Oxide thickness quantum of a double-height step layer on Si(100)

Question

A double-height step sweeps across a Si(100) terrace, and the layer it passes is converted into SiO₂. Use a model with a diamond lattice of assumed cube edge a = 0.54 nm and a uniform, stoichiometric oxide of assumed formula-unit density n_ox = 2.2 × 10²² cm⁻³. The interface is abrupt, and thicknesses refer to the flat terrace behind the step. In the reference case no silicon is lost and the oxide does not expand laterally. All numerical results belong to this model.

Find the added oxide thickness t, the number Φ of oxygen atoms taken into the oxide per area of silicon surface, and the height u of the top of the new oxide above the original silicon surface. Then predict, first by reasoning and then by calculation, the response to each of these changes made alone.

(a) The oxide forms with a density higher by s = 5 %.
(b) The step has single height.
(c) The silicon is held at a biaxial tensile strain ε = 1 % in the surface plane, with no normal stress and unchanged n_ox.
(d) A fraction f = 10 % of the layer's silicon leaves as gaseous SiO.
(e) The oxide on an isolated patch spreads by λ = 1 % in both lateral directions at unchanged n_ox.

Solution

Reference case

The diamond lattice consists of a face-centred cubic lattice and a copy shifted by a quarter of the cube diagonal. A cube holds 8 atoms, so the silicon density is n_Si = 8/a³. The atoms lie in (100) planes a/4 apart, each with 2/a² atoms per area. A double-height layer contains two planes, so its thickness is h = a/2 and its atom count per area is

N = h n_Si = 4/a².

Each silicon atom enters one formula unit and binds two oxygen atoms. At fixed area, conservation of silicon requires n_ox t = N. Hence

t = h n_Si/n_ox = r h,  Φ = 2 h n_Si,  (1)

where r = n_Si/n_ox. Each completed layer adds the same t, which is therefore the thickness quantum. The interface recedes by h, so

u = t − h = (r − 1) h.  (2)

The model gives h = 0.270 nm, r = 2.31, t = 0.624 nm, Φ = 2.74 × 10¹⁵ cm⁻² and u = 0.354 nm.

Primes denote changed values, and δ denotes the difference from the reference case. At fixed h, equation (2) gives δu = δt, so

δu/u = [r/(r − 1)] δt/t.  (3)

The factor r/(r − 1) = 1.76 exceeds one: at fixed h, the relative response of u is larger than that of t.

(a) Denser oxide

Reasoning. The same number of formula units occupies less volume. Thus t and u fall, while Φ is unchanged.

Calculation. Equation (1) gives t′ = t/(1 + s) = 0.594 nm, a fall of 4.76 %. By equation (3), u falls by 8.40 %, to 0.324 nm.

(b) Single-height step

Reasoning. One plane is oxidised instead of two, at the same densities. Since t, Φ and u are proportional to h, all three are halved.

Calculation. With h′ = a/4, t′ = 0.312 nm, Φ′ = 1.37 × 10¹⁵ cm⁻² and u′ = 0.177 nm.

(c) Strained silicon

Reasoning. Stretching spreads the atoms of each plane over a larger area. Contraction along the normal brings the planes closer but leaves the count per plane unchanged. Thus t and Φ fall by the fraction 2ε to first order, whatever the elastic constants.

Calculation. Take linear elasticity with the compiled values for silicon, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018). With z along the normal, zero normal stress means C₁₁ε_z + 2C₁₂ε = 0, so ε_z = −2(C₁₂/C₁₁)ε. Then

h′ = h(1 + ε_z),  n_Si′ = n_Si/[(1 + ε)²(1 + ε_z)].

The layer thickness falls by 0.772 %, but ε_z cancels in the product h′n_Si′:

t′/t = Φ′/Φ = 1/(1 + ε)².

Both fall by 1.97 %, to t′ = 0.611 nm and Φ′ = 2.69 × 10¹⁵ cm⁻². Measured from the strained surface, u′ = t′ − h′, and to first order

δu = −2ε(t − hC₁₂/C₁₁).

This is negative because t > h and C₁₂ < C₁₁. The unexpanded expressions give u′ = 0.343 nm, a fall of 2.89 %.

(d) Silicon loss

Reasoning. The interface still recedes by h, but fewer silicon atoms form oxide. Thus t and Φ fall by the fraction f. Each escaping atom carries away one oxygen atom instead of binding two, so total oxygen consumption falls by f/2.

Calculation. The balance n_ox t′ = (1 − f)N gives t′ = (1 − f)t = 0.561 nm and Φ′ = 2(1 − f)N = 2.47 × 10¹⁵ cm⁻². Total consumption is Φ′ + fN = (2 − f)N = 2.61 × 10¹⁵ cm⁻². The height u′ = [(1 − f)r − 1]h falls by 17.6 %. It vanishes at a loss fraction f = 1 − 1/r = 56.7 %.

The thickness t′ and the height u′ fall along parallel lines as the loss fraction f grows, separated by the fixed recession h = 0.270 nm of the interface, with r = 2.31 held constant. Beyond f = 56.7 % oxide still forms, but it no longer fills the space of the consumed layer, so its top lies below the original silicon surface.

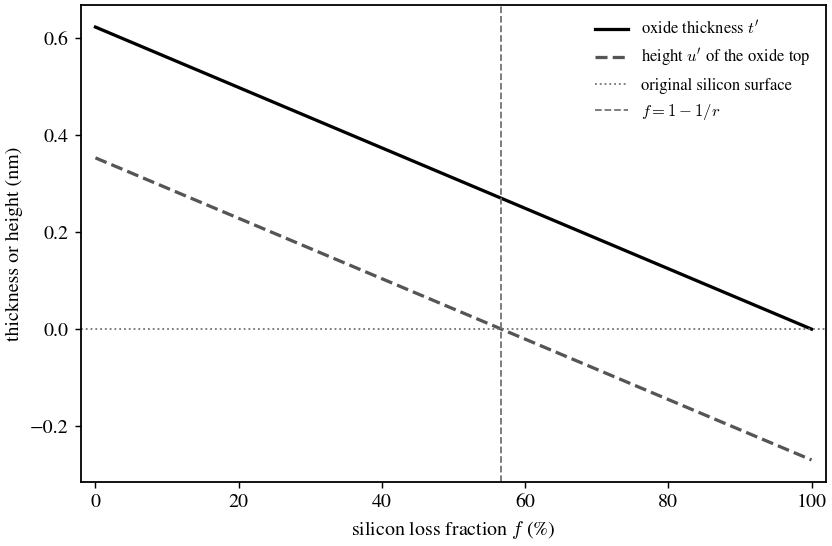

(e) Lateral expansion

Reasoning. The same oxide volume covers a larger area, so t falls by the fraction 2λ to first order. The uptake Φ, referred to the silicon area, is unchanged.

Calculation. The balance n_ox t′(1 + λ)² = N gives t′ = t/(1 + λ)² = 0.611 nm, a fall of 1.97 %. By equation (3), u falls by 3.48 %.

Because λ = ε here, cases (c) and (e) give the same thickness quantum. Their oxygen uptake distinguishes them: it falls in (c) and stays constant in (e).